\section{Shot noise in single-spin tomography with imperfect readout}

\subsection{Model and conventions}

An electron spin in a ${}^{28}$Si MOS dot has the density matrix
\begin{equation}
\rho=\tfrac12\left(\mathbb 1+\mathbf r\cdot\boldsymbol\sigma\right),\qquad |\mathbf r|\le 1 ,
\end{equation}
where $\sigma_z=+1$ denotes the upper Zeeman level, $|{\uparrow}\rangle$. In Elzerman readout the reservoir level is set so that an electron in this level can tunnel out and be replaced by one in the lower level. The charge sensor then records a pulse. A recorded pulse is assigned the value $s=+1$, and its absence the value $s=-1$.

To measure along axis $i$, the spin is first rotated by a unitary $U_i$ that satisfies $U_i^\dagger\sigma_zU_i=\sigma_i$. Suitable choices are
\begin{equation}
U_x=e^{i\pi\sigma_y/4},\qquad U_y=e^{-i\pi\sigma_x/4},\qquad U_z=\mathbb 1 .
\end{equation}
The rotations are taken to be free of error. The rotated spin then has $\langle\sigma_z\rangle=r_i$.

Let $z=\pm1$ be the outcome that an ideal projective measurement of the rotated spin would give. Readout is symmetric with visibility $V$, where $0<V\le1$, if
\begin{equation}
P(s\,|\,z)=\tfrac12(1+V s z).
\label{eq:assign}
\end{equation}
Both spin states are thus assigned correctly with probability $(1+V)/2$. For the given visibility of 0.8 this probability is 0.900.

Each axis receives $N$ independent shots on identically prepared spins. With $\bar s_i$ the mean of the $N$ recorded values, linear inversion estimates the Bloch component as
\begin{equation}
\hat r_i=\frac{\bar s_i}{V},
\label{eq:est}
\end{equation}
where $V$ is known from calibration without error. The result to be derived is
\begin{equation}
\boxed{\;\operatorname{Var}\hat r_i=\frac{1-V^2r_i^2}{N V^2}\;}
\label{eq:result}
\end{equation}

\subsection{First derivation: two successive random steps}

A single shot contains two random steps: the spin is projected, and the projected state is assigned a value. The first step has
\begin{equation}
P(z)=\tfrac12(1+z r_i),\qquad \mathrm E[z]=r_i,\qquad \operatorname{Var}z=1-r_i^2 ,
\end{equation}
because $z^2=1$. For the second step, Eq.~\eqref{eq:assign} gives the conditional mean
\begin{equation}
\mathrm E[s\,|\,z]=\tfrac12(1+Vz)-\tfrac12(1-Vz)=Vz .
\end{equation}
Since $s^2=1$ as well, the conditional variance is
\begin{equation}
\operatorname{Var}[s\,|\,z]=1-V^2z^2=1-V^2 .
\end{equation}
The law of total variance adds the mean of the conditional variance to the variance of the conditional mean:
\begin{equation}
\operatorname{Var}s=(1-V^2)+V^2(1-r_i^2)=1-V^2r_i^2 .
\end{equation}
The mean is $\mathrm E[s]=V\,\mathrm E[z]=Vr_i$, so $\mathrm E[\hat r_i]=r_i$ and the estimator is unbiased.

Independent shots have zero covariance, which gives $\operatorname{Var}\bar s_i=(\operatorname{Var}s)/N$. Division by $V^2$, as Eq.~\eqref{eq:est} requires, yields
\begin{equation}
\operatorname{Var}\hat r_i=\underbrace{\frac{1-r_i^2}{N}}_{\text{projection}}+\underbrace{\frac1N\left(\frac1{V^2}-1\right)}_{\text{misassignment}}=\frac{1-V^2r_i^2}{NV^2}.
\label{eq:split}
\end{equation}
The projection term is independent of $V$, and the misassignment term is independent of the state. For $V^2<1/2$ the misassignment term exceeds $1/N$ and is therefore the larger one for every $r_i$.

\subsection{Second derivation: the score of the likelihood}

This route leaves $z$ out and works with the probability of the recorded data. The measurement operator for a recorded pulse is
\begin{equation}
E_+=\frac{1+V}{2}|{\uparrow}\rangle\langle{\uparrow}|+\frac{1-V}{2}|{\downarrow}\rangle\langle{\downarrow}|=\tfrac12(\mathbb 1+V\sigma_z),
\end{equation}
so the pulse probability is
\begin{equation}
p=\operatorname{Tr}\!\left(U_i\rho U_i^\dagger E_+\right)=\tfrac12(1+Vr_i).
\end{equation}
The number $k$ of pulses in $N$ shots follows the binomial law
\begin{equation}
P(k)=\binom Nk p^k(1-p)^{N-k},\qquad \hat r_i=\frac1V\left(\frac{2k}{N}-1\right).
\end{equation}

Take $|Vr_i|<1$ first, so that $0<p<1$. The score is the derivative of the log-likelihood with respect to the parameter:
\begin{align}
S&=\frac{\partial\ln P(k)}{\partial r_i}
=\frac{kV}{1+Vr_i}-\frac{(N-k)V}{1-Vr_i}\nonumber\\
&=\frac{V\left(2k-N-NVr_i\right)}{1-V^2r_i^2}
=J\,(\hat r_i-r_i),
\label{eq:score}
\end{align}
with
\begin{equation}
J=\frac{NV^2}{1-V^2r_i^2}.
\end{equation}
The factor $J$ depends on $r_i$ but not on $k$.

Two derivatives of the normalisation now fix the variance. Differentiating $\sum_kP(k)=1$ once gives
\begin{equation}
\sum_kP(k)\,S=\mathrm E[S]=0 ,
\end{equation}
and Eq.~\eqref{eq:score} turns this into $\mathrm E[\hat r_i]=r_i$. Differentiating again gives
\begin{equation}
\mathrm E[S^2]+\mathrm E\!\left[\frac{\partial S}{\partial r_i}\right]=0 .
\label{eq:info}
\end{equation}
In this derivative $k$, and with it $\hat r_i$, is held fixed:
\begin{equation}
\frac{\partial S}{\partial r_i}=\frac{\partial J}{\partial r_i}(\hat r_i-r_i)-J .
\end{equation}
The first term has zero mean, so Eq.~\eqref{eq:info} becomes $\mathrm E[S^2]=J$. From Eq.~\eqref{eq:score}, $\mathrm E[S^2]=J^2\operatorname{Var}\hat r_i$. Hence
\begin{equation}
\operatorname{Var}\hat r_i=\frac1J=\frac{1-V^2r_i^2}{NV^2}.
\end{equation}
The excluded case is $V=1$ with $r_i=\pm1$. At fixed $V$ and $N$, the variance is a finite sum of polynomials in $r_i$, hence continuous, and the result extends to these end points.

Since $J=\mathrm E[S^2]$ is the Fisher information of the counts, the Cram\'er--Rao inequality states that an unbiased estimator built from $k$ has a variance of at least $1/J$ for $|Vr_i|<1$. Linear inversion attains this bound.

\subsection{Shots and total error}

For a target standard deviation $\delta$ of one component, Eq.~\eqref{eq:result} requires
\begin{equation}
N\ge\frac{1-V^2r_i^2}{V^2\delta^2}.
\end{equation}
Because $0\le r_i^2\le1$, the right-hand side lies between $(1-V^2)/(V^2\delta^2)$ and $1/(V^2\delta^2)$. As $V\to0$ at fixed $\delta$, the ratio of these bounds tends to one, and the required number of shots grows as $1/V^2$. The upper bound, reached at $r_i=0$, suffices for an unknown state.

The shot requirements for different spin components nearly coincide at low visibility and separate as $V$ approaches one, where the requirement for $|r_i|=1$ falls towards zero. The curves show the minimum $N\delta^2$ against $V$, with $|r_i|$ held at 0, 0.8 and 1.

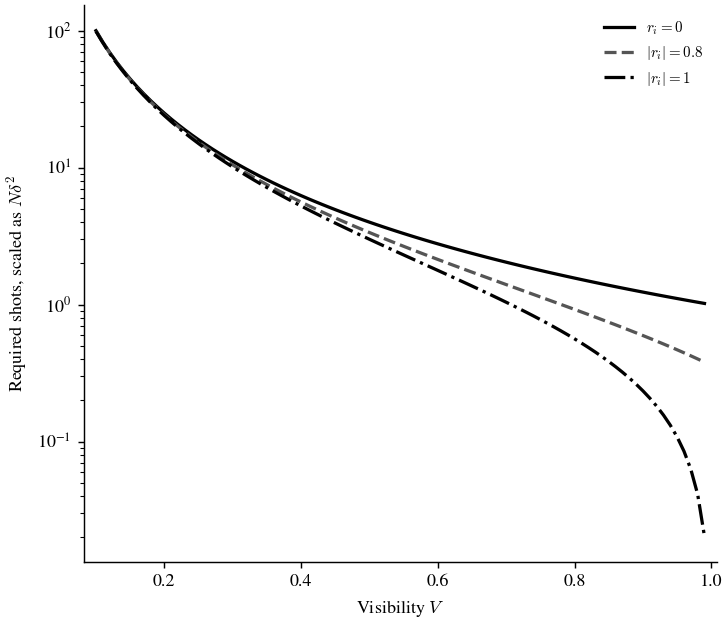

With the given visibility and a target $\delta$ of 0.02, an unknown component needs 3907 shots. A component known to equal 0.6 needs 3007.

The errors of the three components combine into
\begin{equation}
\mathrm E\,|\hat{\mathbf r}-\mathbf r|^2=\frac{3-V^2|\mathbf r|^2}{NV^2},
\qquad
\mathrm E\operatorname{Tr}(\hat\rho-\rho)^2=\tfrac12\,\mathrm E\,|\hat{\mathbf r}-\mathbf r|^2 ,
\end{equation}
where $\hat\rho=\frac12(\mathbb 1+\hat{\mathbf r}\cdot\boldsymbol\sigma)$. The total number of shots is $3N$.

As an example, take a pure state with the components listed below and 2000 shots per axis. The two middle columns give the terms of Eq.~\eqref{eq:split} multiplied by $N$.

\begin{center}
\begin{tabular}{ccccc}
\hline
Axis & $r_i$ & Projection & Misassignment & Standard deviation of $\hat r_i$\\
\hline
$x$ & 0.6 & 0.640 & 0.562 & 0.0245\\
$y$ & 0 & 1 & 0.562 & 0.0280\\
$z$ & 0.8 & 0.360 & 0.562 & 0.0215\\
\hline
\end{tabular}
\end{center}

Projection noise is the larger term for $x$ and $y$, and misassignment is the larger term for $z$. The root-mean-square length of the error vector is 0.0429.

Unbiasedness also implies
\begin{equation}
\mathrm E\,|\hat{\mathbf r}|^2=|\mathbf r|^2+\mathrm E\,|\hat{\mathbf r}-\mathbf r|^2 .
\end{equation}
For a pure state this exceeds one; in the example it equals 1.0018. The estimate therefore falls outside the Bloch ball with nonzero probability, and $\hat\rho$ then has a negative eigenvalue.

\subsection{What each route assumes}

Both routes assume error-free rotations, identical preparation in every shot, symmetric assignment and an exactly known visibility.

The first route resolves each shot into projection and assignment, and uses the conditional probabilities of Eq.~\eqref{eq:assign}. Between shots it needs zero covariance, a weaker condition than independence. It holds for all $|r_i|\le1$ without a limiting step.

The second route needs the total pulse probability $p$, with no reference to an intermediate outcome $z$. It uses full independence of the shots to write the binomial likelihood. It also needs $0<p<1$ for the score to exist at every count, with continuity supplying the end points.